# Strehl loss from a retardance pupil

A birefringent lens gives each ray two phases, one for each of two orthogonal polarisations. Their mean is a scalar wavefront error. Their difference, together with the polarisations to which it belongs, defines a retardance vector. This section derives the intensity that is lost through both at the centre of the image of an unpolarised point source.

## Premises and conventions

Points of the circular exit pupil are labelled by the normalised vector $\boldsymbol\rho$, with polar coordinates $0\le\rho\le1$ and $\theta$, the angle being measured from $x$ towards $y$. Angle brackets denote the mean over the pupil area,

$$
\langle f\rangle=\frac1\pi\int_0^{2\pi}\!\!\int_0^1 f(\rho,\theta)\,\rho\,d\rho\,d\theta .
$$

The derivation rests on five premises.

1. **Quasi-monochromatic point source.** The light has vacuum wavelength $\lambda$ and time factor $e^{-i\omega t}$, so a positive phase is a delay.
2. **Low aperture.** Each pupil point sends to the image a plane wave with transverse wave vector $(2\pi\,\mathrm{NA}/\lambda)\boldsymbol\rho$, where NA is the numerical aperture. In the limit of small NA all these waves are polarised in the same $xy$ plane, and each is described by a two-component Jones vector in one common basis.
3. **Uniform illumination and a lossless lens.** The incident Jones vector $\mathbf e$ is the same at all pupil points. The lens changes it to $J(\boldsymbol\rho)\,\mathbf e$, where the Jones pupil $J$ is a unitary $2\times2$ matrix, piecewise continuous in $\boldsymbol\rho$. Phases are measured from those of a perfect wave converging on the reference image point, so the ideal lens has $J=I$, the unit matrix.
4. **Unpolarised light.** The two components of $\mathbf e$ are uncorrelated and carry equal power. With a bar for the time average and unit total power, $\overline{\mathbf e\,\mathbf e^\dagger}=\tfrac12 I$.
5. **Weak phases.** The eigenvalues of $J$ have phases of magnitude at most $\varepsilon\ll1$ throughout the pupil. Orders in $\varepsilon$ are counted by scaling all these phases together while the eigenvectors stay fixed.

Premises 1 to 4 hold throughout. Premise 5 is used in the results that carry an order symbol.

## The Strehl ratio as a trace

By premise 2 the field at a displacement $\mathbf x$ from the reference point, in the image plane, is the sum of the plane waves from the pupil:

$$
\mathbf E(\mathbf x)=K\left\langle J(\boldsymbol\rho)\,
\exp\!\left(\frac{2\pi i\,\mathrm{NA}}{\lambda}\,\boldsymbol\rho\cdot\mathbf x\right)\right\rangle\mathbf e . \tag{1}
$$

The constant $K$ does not depend on $J$, and $\mathbf e$ stands outside the mean by premise 3. At the reference point the exponential equals 1, so

$$
\mathbf E(0)=K M\mathbf e,\qquad M=\langle J\rangle .
$$

The intensity is proportional to the time average of $\mathbf E^\dagger\mathbf E$. Writing this scalar as a trace and using premise 4 gives

$$
\overline{\mathbf E^\dagger\mathbf E}
=|K|^2\operatorname{Tr}\!\left(M^\dagger M\,\overline{\mathbf e\,\mathbf e^\dagger}\right)
=\tfrac12|K|^2\operatorname{Tr}\!\left(M^\dagger M\right).
$$

The ideal lens has $M=I$ and yields $|K|^2$. The Strehl ratio $S$ is defined as the intensity at the reference point divided by that of the ideal lens. Hence

$$
S=\tfrac12\operatorname{Tr}\!\left(M^\dagger M\right). \tag{2}
$$

The pupil mean is taken before the square because the waves from different pupil points are mutually coherent. The trace adds the intensities produced by the $x$ and $y$ components of the input, which are mutually incoherent.

## Scalar phase and retardance vector

By the spectral theorem a unitary matrix can be written as $J=e^{iH}$, where $H$ is Hermitian and its eigenvalues are the phases of the eigenvalues of $J$. We expand $H$ in the unit matrix and the Pauli matrices, numbered in the order of the Stokes parameters:

$$
\sigma_1=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad
\sigma_2=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad
\sigma_3=\begin{pmatrix}0&-i\\i&0\end{pmatrix}.
$$

These matrices are traceless, each has square $I$, and different ones anticommute. For a real vector $\mathbf v$ the mixed products in $(\mathbf v\cdot\boldsymbol\sigma)^2$ therefore cancel in pairs, and

$$
\operatorname{Tr}(\mathbf v\cdot\boldsymbol\sigma)=0,\qquad
(\mathbf v\cdot\boldsymbol\sigma)^2=|\mathbf v|^2 I . \tag{3}
$$

Together with $I$ they form a basis of the Hermitian $2\times2$ matrices, so there are a real number $W$ and a real vector $\mathbf v$ at each pupil point such that

$$
H=W I+\tfrac12\,\mathbf v\cdot\boldsymbol\sigma . \tag{4}
$$

Put $\delta=|\mathbf v|$. By (3) the eigenvalues of $\mathbf v\cdot\boldsymbol\sigma$ are $\pm\delta$, and those of $H$ are $W\pm\delta/2$. Thus $W$ is the **mean** of the two eigenphases and $\delta$ is their **full difference**, the retardance. Both are in radians. The factor $\tfrac12$ in (4) is the convention that gives the retardance vector $\mathbf v$ this length.

The direction $\mathbf n=\mathbf v/\delta$ specifies the slow polarisation, the one with phase $W+\delta/2$. Direct multiplication shows that $(\cos\psi,\sin\psi)^{\mathsf T}$ is the eigenvector of $\sigma_1\cos2\psi+\sigma_2\sin2\psi$ with eigenvalue $+1$. A linear retarder with its slow axis at the angle $\psi$ to the $x$ axis therefore has

$$
\mathbf v=\delta\,(\cos2\psi,\ \sin2\psi,\ 0). \tag{5}
$$

Turning the axis through a right angle reverses $\mathbf v$. The component $v_3$ describes circular retardance, since the eigenvectors of $\sigma_3$ are the circular polarisations.

The term $WI$ commutes with $\mathbf v\cdot\boldsymbol\sigma$ and factors out of the exponential. In the remaining series (3) turns the even powers into a cosine and the odd powers into a sine:

$$
J=e^{iW}\left[I\cos\frac\delta2+i\,\mathbf n\cdot\boldsymbol\sigma\,\sin\frac\delta2\right]. \tag{6}
$$

Where $\delta=0$ the second term is zero and $\mathbf n$ is not needed.

## Expansion for weak phases

By premise 5, $H$ is of order $\varepsilon$ uniformly over the pupil, so the exponential series may be averaged term by term:

$$
M=I+i\langle H\rangle-\tfrac12\langle H^2\rangle+O(\varepsilon^3).
$$

Both $\langle H\rangle$ and $\langle H^2\rangle$ are Hermitian, so to this order $M^\dagger$ differs from $M$ by the sign of the linear term. In the product $M^\dagger M$ the linear terms cancel. At second order each factor supplies $-\tfrac12\langle H^2\rangle$, and the two linear terms multiply to $+\langle H\rangle^2$. The result is

$$
M^\dagger M=I-\left(\langle H^2\rangle-\langle H\rangle^2\right)+O(\varepsilon^3). \tag{7}
$$

No step has required the matrices at different pupil points to commute, so the retardance axes may vary across the pupil.

Squaring (4) with the help of (3), before and after averaging, gives

$$
\langle H^2\rangle=\left(\langle W^2\rangle+\tfrac14\langle|\mathbf v|^2\rangle\right)I+\langle W\mathbf v\rangle\cdot\boldsymbol\sigma ,
$$

$$
\langle H\rangle^2=\left(\langle W\rangle^2+\tfrac14|\langle\mathbf v\rangle|^2\right)I+\langle W\rangle\langle\mathbf v\rangle\cdot\boldsymbol\sigma .
$$

Define the two variances and the covariance vector

$$
\operatorname{Var}W=\langle W^2\rangle-\langle W\rangle^2,\qquad
\operatorname{Var}\mathbf v=\langle|\mathbf v|^2\rangle-|\langle\mathbf v\rangle|^2,\qquad
\mathbf C=\langle W\mathbf v\rangle-\langle W\rangle\langle\mathbf v\rangle .
$$

Subtraction then yields

$$
\langle H^2\rangle-\langle H\rangle^2
=\left(\operatorname{Var}W+\tfrac14\operatorname{Var}\mathbf v\right)I+\mathbf C\cdot\boldsymbol\sigma . \tag{8}
$$

In the half trace (2), the unit matrix contributes 1 and $\mathbf C\cdot\boldsymbol\sigma$ contributes nothing.

The third-order term also drops out of $S$. Reversing the sign of $H$ replaces $J$ by $J^\dagger$ at each point, and hence $M$ by $M^\dagger$. Since $\operatorname{Tr}(MM^\dagger)=\operatorname{Tr}(M^\dagger M)$, the Strehl ratio is unchanged, so its power series in $\varepsilon$ contains no odd powers. Combining (2), (7) and (8), we obtain

$$
\boxed{\,S=1-\operatorname{Var}W-\tfrac14\left(\langle|\mathbf v|^2\rangle-|\langle\mathbf v\rangle|^2\right)+O(\varepsilon^4)\,} \tag{9}
$$

For $\mathbf v=0$ this is Maréchal's scalar formula. The factor $\tfrac14$ is the square of the $\tfrac12$ in (4): each eigenpolarisation departs from the mean phase by half the retardance.

The absence of a cross term between $W$ and $\mathbf v$ follows from premise 4. If the input is instead a fixed unit Jones vector with Stokes vector $\mathbf s=\mathbf e^\dagger\boldsymbol\sigma\mathbf e$, the intensity ratio is $\mathbf e^\dagger M^\dagger M\mathbf e$, and by (7) and (8) the second-order loss contains the additional term $\mathbf s\cdot\mathbf C$. Orthogonal polarisations have opposite $\mathbf s$. Unpolarised light is an equal incoherent mixture of two such states, and their cross terms cancel.

According to (1), moving the reference point in the image plane adds a tilt to $W$ and leaves $\mathbf v$ as it is. Among displacements that keep the phases weak, the one that maximises the second-order Strehl ratio is therefore the one that minimises $\operatorname{Var}W$. The retardance loss is the same for all of them.

## The second-order formula as a lower bound

The sign of the remainder in (9) can be found without premise 5. Let $J$ and $J'$ be the Jones matrices at two pupil points, let double brackets denote the mean over both points independently, and let $\|X\|^2=\operatorname{Tr}(X^\dagger X)$. Unitarity gives

$$
\|J-J'\|^2=4-2\operatorname{Re}\operatorname{Tr}(J^\dagger J').
$$

The double mean of $J^\dagger J'$ is $M^\dagger M$, whose trace is $2S$. Hence

$$
1-S=\tfrac14\left\langle\!\left\langle\,\|J-J'\|^2\right\rangle\!\right\rangle . \tag{10}
$$

Let $H$ have orthonormal eigenvectors $\mathbf f_j$ with eigenvalues $\mu_j$, and let $H'$ have $\mathbf f'_k$ with $\mu'_k$. Letting the unprimed matrix act to the left and the primed one to the right gives

$$
\mathbf f_j^\dagger(J-J')\mathbf f'_k=\left(e^{i\mu_j}-e^{i\mu'_k}\right)\mathbf f_j^\dagger\mathbf f'_k,\qquad
\mathbf f_j^\dagger(H-H')\mathbf f'_k=\left(\mu_j-\mu'_k\right)\mathbf f_j^\dagger\mathbf f'_k .
$$

A chord of the unit circle is no longer than its arc, so the first element is no larger in modulus than the second. The sum of the squared moduli over $j$ and $k$ is the squared norm, whichever orthonormal bases stand on the two sides. With (3) and (4) it follows that

$$
\|J-J'\|^2\le\|H-H'\|^2=2(W-W')^2+\tfrac12|\mathbf v-\mathbf v'|^2 .
$$

For independent points the mean of $(W-W')^2$ is $2\operatorname{Var}W$, and that of $|\mathbf v-\mathbf v'|^2$ is $2\operatorname{Var}\mathbf v$. Substitution in (10) gives

$$
0\le 1-S\le\operatorname{Var}W+\tfrac14\operatorname{Var}\mathbf v . \tag{11}
$$

Under premises 1 to 4, the second-order expression is thus a lower bound on the Strehl ratio for phases of any size.

## Uniform retardance

Let the lens be preceded and followed by retarders that are uniform over the pupil, with unitary matrices $V$ and $U$. Then $J$ becomes $UJV$ and $M$ becomes $UMV$. By the cyclic property of the trace,

$$
\tfrac12\operatorname{Tr}\!\left(V^\dagger M^\dagger U^\dagger UMV\right)=\tfrac12\operatorname{Tr}\!\left(M^\dagger M\right).
$$

A uniform retarder of any strength in series with the lens therefore costs nothing. In particular, if $\mathbf v$ itself is constant, the bracket in (6) is such a retarder and $S=|\langle e^{iW}\rangle|^2$, as if there were no birefringence. Adding a constant vector of order $\varepsilon$ to a varying $\mathbf v$ leaves $\operatorname{Var}\mathbf v$ unchanged, and so leaves $S$ unchanged through third order.

Uniform here means constant in both magnitude and direction. Consider $W=0$ and a constant magnitude $\delta_0$ with a radial slow axis, $\psi=\theta$. By (5) the mean of $\mathbf n$ vanishes, so $\operatorname{Var}\mathbf v=\delta_0^2$ although the magnitude has no variance. Equation (6) gives $M=I\cos(\delta_0/2)$, and

$$
S=\cos^2\frac{\delta_0}{2}=1-\frac{\delta_0^2}{4}+O(\delta_0^4),
$$

in agreement with (9).

## Orientation Zernike terms

The linear part of the retardance can be collected in the complex function $u=v_1+iv_2$, which equals $\delta e^{2i\psi}$ for a linear retarder. The Zernike radial polynomials $R_n^{|m|}$, with $n=0,1,2,\dots$ and $m=-n,-n+2,\dots,n$, satisfy $R_n^n=\rho^n$ and

$$
\int_0^1R_n^{|m|}R_{n'}^{|m|}\,\rho\,d\rho=\frac{\delta_{nn'}}{2(n+1)}, \tag{12}
$$

where $\delta_{nn'}$ is the Kronecker symbol. The functions $R_n^{|m|}e^{im\theta}$ are complete among square-integrable functions on the disc, so

$$
u=\sum_{n,m}(a_{nm}+ib_{nm})\sqrt{n+1}\,R_n^{|m|}(\rho)\,e^{im\theta}
$$

with real coefficients in radians. Separating real and imaginary parts shows that $a_{nm}$ and $b_{nm}$ multiply the vector fields

$$
\mathbf A_{nm}=\sqrt{n+1}\,R_n^{|m|}\,(\cos m\theta,\ \sin m\theta,\ 0),
$$

$$
\mathbf B_{nm}=\sqrt{n+1}\,R_n^{|m|}\,(-\sin m\theta,\ \cos m\theta,\ 0).
$$

These are the normalised orientation Zernike terms. Where the radial polynomial is positive, (5) places the slow axis at $m\theta/2$ for $\mathbf A_{nm}$ and at $m\theta/2+\pi/4$ for $\mathbf B_{nm}$.

The products $\mathbf A_{nm}\cdot\mathbf A_{n'm'}$ and $\mathbf B_{nm}\cdot\mathbf B_{n'm'}$ have the angular factor $\cos[(m-m')\theta]$, whose mean is zero unless $m=m'$. In that case the angular integral supplies $2\pi$, and (12) makes the pupil mean equal to $\delta_{nn'}$. The mixed product $\mathbf A_{nm}\cdot\mathbf B_{n'm'}$ has the factor $\sin[(m-m')\theta]$, whose mean is zero for all indices. The terms are therefore orthonormal under the pupil mean.

The two terms with $n=0$ are the constant vectors $(1,0,0)$ and $(0,1,0)$. All others are orthogonal to them and so have zero mean. Parseval's theorem then gives

$$
\langle|u|^2\rangle=\sum_{n,m}\left(a_{nm}^2+b_{nm}^2\right),\qquad
|\langle u\rangle|^2=a_{00}^2+b_{00}^2 .
$$

Expand the two remaining functions in real scalar Zernike polynomials $Z_j$, normalised to $\langle Z_jZ_k\rangle=\delta_{jk}$ with $Z_1=1$, as $W=\sum_j w_jZ_j$ and $v_3=\sum_j g_jZ_j$. In each variance the square of the mean removes the constant term, and (9) becomes

$$
S=1-\sum_{j\ge2}w_j^2-\frac14\sum_{n\ge1}\sum_m\left(a_{nm}^2+b_{nm}^2\right)-\frac14\sum_{j\ge2}g_j^2+O(\varepsilon^4). \tag{13}
$$

The non-uniform terms add in quadrature. With this normalisation every orientation term with $n\ge1$ carries the same weight $\tfrac14$, whatever its radial or azimuthal order.

## Illustration: mounting birefringence in an i-line lens

An i-line lens works at a wavelength of 365 nm, and stress from its mounts produces a retardance of 10 nm rms over the pupil. This figure is the root mean square $\Gamma_{\mathrm{rms}}$ of the full optical path difference $\Gamma=\lambda\delta/2\pi$ between the slow and fast polarisations. In phase it is $\delta_{\mathrm{rms}}=2\pi\Gamma_{\mathrm{rms}}/\lambda$ = 0.172 rad.

We treat a model lens that obeys premises 1 to 5, with an assumed scalar phase $W=0$ and an assumed linear retardance made of two terms. The first is $\mathbf A_{22}$, with a radial slow axis and an assumed rms size of 8 nm. The second is $\mathbf A_{1,-1}$, with an assumed rms size of 6 nm. Their quadrature sum is the stated total. The pattern is

$$
u=p\,\rho^2e^{2i\theta}+q\,\rho\,e^{-i\theta},\qquad p=\sqrt3\,a_{22},\quad q=\sqrt2\,a_{1,-1}.
$$

Advancing $\theta$ by $2\pi/3$ multiplies $u$ by $e^{4\pi i/3}$, which turns the slow axis by $2\pi/3$. The model thus has the symmetry of a three-point mount. Its retardance obeys

$$
\delta^2=p^2\rho^4+q^2\rho^2+2pq\,\rho^3\cos3\theta \tag{14}
$$

and is greatest at the rim, where it reaches $p+q$. The largest eigenphase is therefore $\varepsilon=(p+q)/2$ = 0.192 rad.

Neither term is uniform, so both count in (13):

| Term | rms retardance (nm) | rms retardance (rad) | Second-order loss |
|---|---|---|---|
| $\mathbf A_{22}$ | 8 | 0.138 | 0.00474 |
| $\mathbf A_{1,-1}$ | 6 | 0.103 | 0.00267 |
| Both | 10 | 0.172 | 0.00741 |

The second-order Strehl ratio is

$$
S_2=1-\frac14\,\delta_{\mathrm{rms}}^2=1-\left(\frac{\pi\Gamma_{\mathrm{rms}}}{\lambda}\right)^2 ,
$$

which gives $S_2$ = 0.992592.

The remainder can be evaluated for this model from (6). The mean of $\mathbf n\sin(\delta/2)$ is represented by the complex number $\langle(u/\delta)\sin(\delta/2)\rangle$. Advancing $\theta$ by $2\pi/3$ multiplies the integrand by $e^{4\pi i/3}$ but cannot change its pupil mean, so that mean is zero. Hence $M=I\langle\cos(\delta/2)\rangle$. Expanding the cosine as $1-\delta^2/8+\delta^4/384-\dots$ and squaring its mean gives

$$
S=\left\langle\cos\frac\delta2\right\rangle^2
=1-\frac{\langle\delta^2\rangle}{4}+\frac{\langle\delta^2\rangle^2}{64}+\frac{\langle\delta^4\rangle}{192}+O(\varepsilon^6). \tag{15}
$$

From (14) and $\langle\rho^{2k}\rangle=1/(k+1)$, the moments are $\langle\delta^2\rangle=p^2/3+q^2/2$ and $\langle\delta^4\rangle=p^4/5+p^2q^2+q^4/3$. The two fourth-order terms in (15) sum to 2.4 × 10⁻⁵. Numerical integration of the unexpanded mean gives $S$ = 0.992616, which lies above $S_2$, as (11) requires, by 2.4 × 10⁻⁵.

To second order, the mounting birefringence of 10 nm rms thus removes 0.741 % of the central intensity of the model lens, the same as a scalar wavefront error of 5.0 nm rms. Because $\operatorname{Var}\mathbf v\le\langle\delta^2\rangle$, the bound (11) shows that under premises 1 to 4, with constant $W$, no other pattern of the same rms retardance costs more than this.

How close does the Strehl ratio stay to this bound as the retardance grows? The plot compares $S_2$, at $\lambda$ = 365 nm and $W=0$, with the result $\cos^2(\delta_0/2)$ for a radial slow axis of constant magnitude and with $\langle\cos(\delta/2)\rangle^2$ for the model lens, scaled at fixed $p/q$ with the cosine expanded through $\delta^6$. At the marked 10 nm the three curves cannot be told apart, whereas at larger retardance the two patterns separate and $S_2$ increasingly overstates the loss of both.

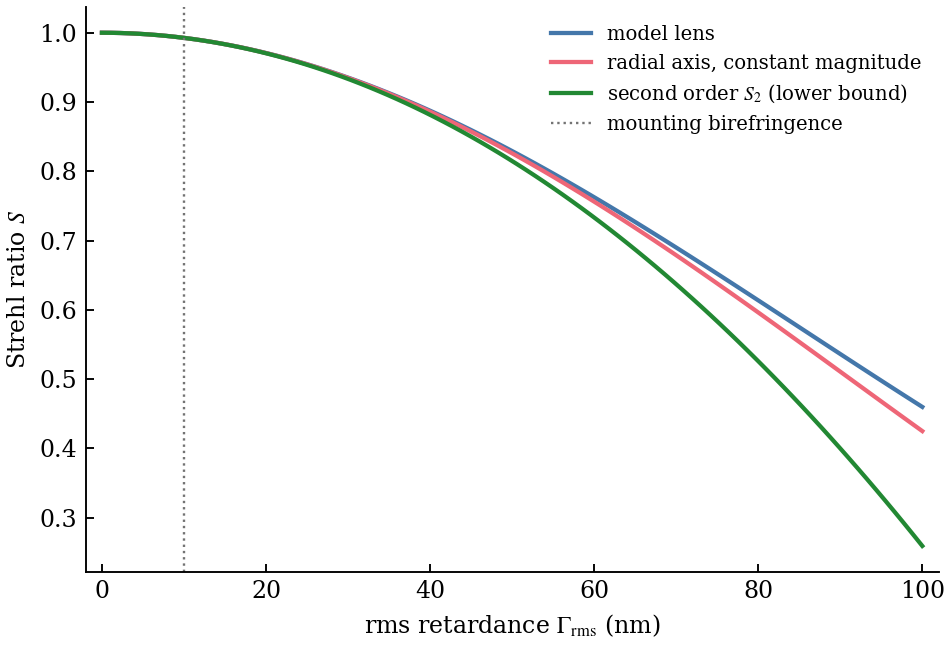

